DILUTE BOSE GAS AT μ = 0: NOTES TO THE FIXED POINT

The statement annotated here

Bosons of mass m with short-range repulsion and chemical potential μ have, at temperature T = 0, a transition at μ = 0 from the vacuum to a gas.
(i) The exponents are z = 2, ν = 1/2, η = 0.
(ii) The two-body coupling flows as du/dl = (2 − d)u − u².
(iii) As μ → 0 from above, the density n obeys
  d = 3: n ≃ mμ/(4πħ²a)
  d = 2: n ≃ (mμ/4πħ²) ln(ħ²Λ²/2mμ)
  d = 1: n ≃ √(2mμ)/(πħ)

The sign ≃ means that the ratio of the two sides tends to 1. The scattering length is a, the momentum cutoff is Λ, and l grows towards long distances. Energies count from the bottom of the band, ε(k) = ħ²k²/2m. For μ > 0 write κ = √(2mμ)/ħ.

ROUTE A: LADDER SUM AND FLOW

Take H = ∫ [ħ²|∇ψ|²/2m + (g/2) ψ†ψ†ψψ] with g > 0.

A1. "A transition at μ = 0": why interactions do not shift it.
Both terms of H are non-negative. For μ < 0 this gives H − μN ≥ |μ|N, so the state with N = 0 is the ground state. For μ > 0 a single boson at k = 0 has H − μN = −μ < 0, so the vacuum is no longer the ground state. The point μ = 0 therefore stays in place for every g > 0.

A2. "z = 2, ν = 1/2, η = 0": why no self-energy appears.
The interaction begins with two annihilation operators. Acting on a state with one boson it gives zero, so H|k⟩ = ε(k)|k⟩. For μ ≤ 0 the retarded propagator in the vacuum is thus

  G(k,ω) = 1/(ħω + μ − ε(k)), with ω approached from the upper half-plane.

At μ = 0 its pole lies at ħω = ħ²k²/2m, which gives z = 2. At ω = 0 it is −2m/(ħ²k²). With the convention G(k,0) ∝ k^(−2+η), this gives η = 0. For μ < 0,

  G(k,0) = −(2m/ħ²)/(k² + 1/ξ²), ξ = ħ/√(2m|μ|),

and ξ ∝ |μ|^(−1/2) gives ν = 1/2.

A3. Which correlation length is meant.
The equal-time average ⟨ψ†(x)ψ(0)⟩ vanishes in the vacuum, so it defines no length. The length ξ belongs to the response at zero frequency. In d = 1 the Fourier transform of G(k,0) is proportional to exp(−|x|/ξ).

A4. Why the ladder is the whole two-body amplitude.
Two bosons with total momentum zero can collide, propagate as a pair (k, −k) of energy 2ε(k) = ħ²k²/m, and collide again. Conservation of number and momentum forbids any other intermediate state. For two bosons the term (g/2)ψ†ψ†ψψ is the potential gδ(r), so each collision contributes g. The amplitude t(E) obeys

  t = g + g L(E) t, L(E) = ∫ dᵈk/(2π)ᵈ 1/(E − ħ²k²/m),

hence 1/t(E) = 1/g − L(E).

A5. "du/dl = (2 − d)u − u²": the missing lines.
Lower the cutoff from Λ to Λ(l) = Λ exp(−l) and demand that the amplitude stay fixed. At E = 0 the removed momenta pass into the coupling:

  1/g(l) = 1/g + (m/ħ²) K_d ∫ k^(d−3) dk, from Λ(l) to Λ.

Here K_d is the area of the unit sphere divided by (2π)ᵈ, so K₁ = 1/π, K₂ = 1/(2π), K₃ = 1/(2π²). Define the dimensionless coupling

  u(l) = (m/ħ²) K_d Λ(l)^(d−2) g(l).

Differentiating the integral gives dg/dl = −u g. Differentiating the prefactor of u gives (2 − d)u. The sum is

  du/dl = (2 − d)u − u².

No u³ term can arise, because 1/g(l) is linear in the integral. Three-body couplings need three bosons and do not enter a two-body amplitude.

A6. Reading the flow.
For d ≠ 2, with u₀ = u(0), the solution is

  1/u = 1/(2 − d) + [1/u₀ − 1/(2 − d)] exp(−(2 − d)l).

For d = 2 it is 1/u = 1/u₀ + l. Starting from u₀ > 0, u tends to 0 in d = 3 and in d = 2, and to u* = 1 in d = 1.

Only the curve for d = 1 rises, levelling off at u* = 1, while the other two fall towards 0, much more slowly in d = 2 than in d = 3. Plotted is the solution u(l) in the three dimensions, each started from u₀ = 1/2.

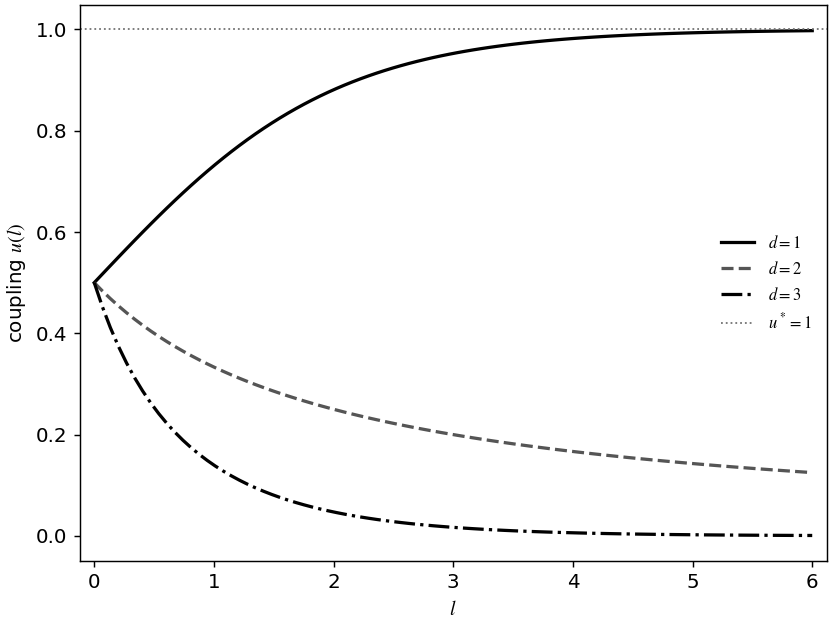

A7. From the flow to the density, d = 3.
Use the flow for the modes with ε(k) > μ, that is, stop at Λ(l) = κ. Define a by t(0) = 4πħ²a/m. Then

  1/g(κ) = m/(4πħ²a) − mκ/(2π²ħ²).

As μ → 0 the second term vanishes and g(κ) → 4πħ²a/m. The remaining modes have coupling u(κ) → 0, so treat them as a condensate with energy density −μn + g(κ)n²/2. Its minimum is n = μ/g(κ), and the limit is n ≃ mμ/(4πħ²a).

The coupling is irrelevant here, yet n contains 1/a. Setting u = 0 would remove the term that stops the density from growing, so u is a dangerously irrelevant coupling.

A8. The same step in d = 2.
The integral is now logarithmic:

  1/g(κ) = 1/g + (m/2πħ²) ln(Λ/κ) = 1/g + (m/4πħ²) ln(ħ²Λ²/2mμ).

Again u(κ) → 0, and n = μ/g(κ). The logarithm grows without bound while 1/g stays fixed, so

  n ≃ (mμ/4πħ²) ln(ħ²Λ²/2mμ).

Replacing Λ by Λ exp(2πħ²/mg) absorbs the constant 1/g.

A9. In d = 1 the condensate formula fails.
At u* = 1 the coupling is g(κ) = πħ²κ/m. The condensate formula would give n = μ/g(κ) = κ/(2π), half of the stated density. Since u(κ) does not become small, that formula has no basis here. Use the ladder at positive energy instead.

With Λ → ∞ the loop in d = 1 converges: L(−ħ²p²/m) = −m/(2ħ²p). Continuing p → −ik gives, for a pair of relative momentum k and energy ħ²k²/m,

  1/t = 1/g + i m/(2ħ²k).

The scattered wave is cos(kx) − i[mt/(2ħ²k)] exp(ik|x|). The incoming part exp(−ik|x|) therefore returns as S exp(ik|x|), with

  S = 1 − i m t/(ħ²k) = (k − iq)/(k + iq), q = mg/(2ħ²).

For k/q → 0 this is S = −1. The fixed point is a phase shift, not a weak coupling.

A10. Counting states with S = −1.
For bosons with contact repulsion on a ring of length ℓ, the Lieb–Liniger solution requires exp(ik_jℓ) times the product of the factors S with all other bosons to equal 1. At densities so low that all momenta are small against q, every factor is −1 and exp(ik_jℓ) = (−1)^(N−1). The Bethe wave function vanishes for equal momenta, so the k_j are distinct and spaced by 2π/ℓ. The ground state fills −κ < k < κ, where ħ²κ²/2m = μ. This gives n = 2κ/(2π) = √(2mμ)/(πħ). Since κ/q → 0 as μ → 0, the use of S = −1 is consistent.

ROUTE B: WAVE FUNCTIONS OF FEW BODIES AND ENERGY OF THE GAS

Now let the bosons repel through a radial potential V(r) ≥ 0, not identically zero, that vanishes beyond a finite range. Hard cores are allowed. There is no cutoff, no coupling g and no diagram.

B1. The exponents from one moving particle.
A boson added to the vacuum has no partner and moves freely. In imaginary time τ, for μ ≤ 0, its amplitude to travel a distance x is

  P(x,τ) = (m/2πħτ)^(d/2) exp(−mx²/2ħτ + μτ/ħ).

Replace x by bx, τ by b²τ and μ by μ/b². The exponent is unchanged, and P is multiplied by b^(−d). A scaling propagator changes by b^(−(d+z−2+η)) when τ scales as b^z and μ as b^(−1/ν). Comparison gives z = 2, ν = 1/2 and η = 0.

B2. The flow is a Riccati equation.
Let χ(r) be the relative wave function of two bosons at zero energy. Outside the range of V,

  χ″ + (d − 1)χ′/r = 0.

Define v = rχ′/χ and l = ln r up to a constant. Then

  dv/dl = r dv/dr = v + r²χ″/χ − v² = v − (d − 1)v − v² = (2 − d)v − v².

This is the flow of the statement, with distance in place of inverse momentum. The solutions are

  d = 3: χ = 1 − a/r, v = a/(r − a)
  d = 2: χ = ln(r/a), v = 1/ln(r/a)
  d = 1: χ = r − a, v = r/(r − a)

As r → ∞, v tends to 0, 0 and 1. In d = 3, u of Route A equals v when r = π/(2Λ(l)).

B3. The energy of one pair in a large ball.
Confine the relative coordinate to a ball of radius R and volume Ω (an area in d = 2), with χ′(R) = 0. Integrate −(ħ²/m)∇²χ = Eχ over the region outside the potential. No flux leaves at R, so E times the integral of χ equals ħ²/m times the flux through a small sphere around the potential. For large R, χ near the potential is the zero-energy solution, and over most of the ball it equals that solution's value at R. Hence

  d = 3: flux 4πa, χ(R) → 1, EΩ ≃ 4πħ²a/m
  d = 2: flux 2π, χ(R) = ln(R/a), EΩ ≃ 2πħ²/[m ln(R/a)]

B4. From pairs to the gas.
There are n²/2 pairs per squared volume, which suggests an energy density e(n) = (n²/2)EΩ with R of the order of the mean spacing n^(−1/d). For the potentials assumed here, the Lieb–Yngvason theorem establishes this limit:

  d = 3: e ≃ 2πħ²an²/m as na³ → 0
  d = 2: e ≃ 2πħ²n²/(m|ln na²|) as na² → 0

B5. May one differentiate an asymptotic law?
Here one may, because e(n) is convex. For any λ > 1 the slope μ = de/dn lies between the secant slopes of e on [n/λ, n] and on [n, λn]. Write e ≃ Cn², where C is constant in d = 3 and has a logarithm in d = 2 whose ratio between n and λn tends to 1. The two secants then give Cn(1 + 1/λ) and Cn(1 + λ). Letting λ → 1 after the dilute limit gives μ ≃ 2Cn, so

  d = 3: μ ≃ 4πħ²an/m, that is n ≃ mμ/(4πħ²a)
  d = 2: μ ≃ 4πħ²n/(m|ln na²|)

B6. Trading ln n for ln μ in d = 2.
Put X = |ln na²|. The last line gives

  ln(ħ²/2mμa²) = X + ln X − ln 8π + o(1),

where o(1) tends to zero. Divided by X, the right side tends to 1. Therefore n ≃ (mμ/4πħ²) ln(ħ²/2mμa²). Writing Λ² for 1/a² adds a constant to a diverging logarithm at most, so this is the stated law.

B7. Free fermions without a Bethe equation, d = 1.
Take hard cores of diameter a and let the centres x₁ < x₂ < … < x_N lie between walls a distance ℓ apart. The coordinates y_j = x_j − (j − 1)a are ordered points in a length ℓ′ = ℓ − (N − 1)a, and the wave function vanishes when two of them meet. Girardeau's mapping takes the absolute value of the ground-state determinant of free fermions: it is symmetric, has the required nodes and has the same energy. With k_j = πj/ℓ′,

  E = (π²ħ²/2mℓ′²)(1² + 2² + … + N²).

For large N the sum is N³/3 to leading order, so

  e(n) = π²ħ²n³/[6m(1 − na)²].

As n → 0 the slope is μ ≃ π²ħ²n²/2m, and n ≃ √(2mμ)/(πħ). The length a has dropped out.

WHAT EACH ROUTE ASSUMES

Both routes assume T = 0, a conserved number of bosons, a quadratic band minimum and repulsion.

Route A assumes a contact coupling. For μ > 0 it also assumes that modes above κ may be removed with the vacuum formula at E = 0, and that the remaining modes form a mean-field condensate when u(κ) → 0. Stopping at a fixed multiple of κ instead leaves the limit in d = 3 unchanged and adds a constant to the logarithm in d = 2. In d = 1 it assumes the Lieb–Liniger solution in place of the condensate.

Route B assumes a radial, non-negative potential of finite range. For d = 2 and 3 it rests on the Lieb–Yngvason theorem and on the convexity of e(n) in the thermodynamic limit. For d = 1 it assumes hard cores. It needs neither a condensate nor a stopping scale.

A MODEL DIMER MAGNET IN d = 3

C1. What plays the role of μ.
Consider a model antiferromagnet built of pairs of spins 1/2. A triplet excitation with its moment along the field B is a boson, and two of them cannot occupy one pair. Let the model keep only the singlet and this triplet state of each pair, and let rotations about the field be a symmetry. The total spin along the field then counts these bosons, so their number is conserved. If the gap closes at B_c, then μ = g_L μ_B (B − B_c), where g_L is the g-factor and μ_B the Bohr magneton.

Take the assumed values g_L = 2, m = 100 free-electron masses and a = 0.2 nm. At B − B_c = 1 T the model has μ = 0.116 meV, and the d = 3 law gives n = 0.0604 nm⁻³ at T = 0, with na³ = 4.84 × 10⁻⁴.

C2. Why T_c follows the power 2/3 and not zν = 1.
Add a premise for T > 0: in the normal gas each boson feels the Hartree–Fock shift 2g₃n, with g₃ = 4πħ²a/m. Condensation then sets in when μ = 2g₃n, with the ideal-gas critical density n = ζ(3/2)(mk_BT_c/2πħ²)^(3/2). Solving for T_c,

  k_BT_c = (2πħ²/m) [μ/(2g₃ζ(3/2))]^(2/3).

So T_c ∝ (B − B_c)^(2/3). Scaling with zν = 1 and no further variable would give T_c ∝ μ. The ratio

  k_BT_c/μ = 4π/[16π ζ(3/2) aκ]^(2/3)

shows what intervenes: it diverges as the irrelevant coupling aκ goes to zero. The factor (aκ)^(−2/3) ∝ μ^(−1/3) turns the power 1 into 2/3.

With the assumed values T_c = 2.84 K. Doubling B − B_c multiplies T_c by 1.59. Within the same premises the density at T_c is μ/(2g₃), half of its value at T = 0 for the same field.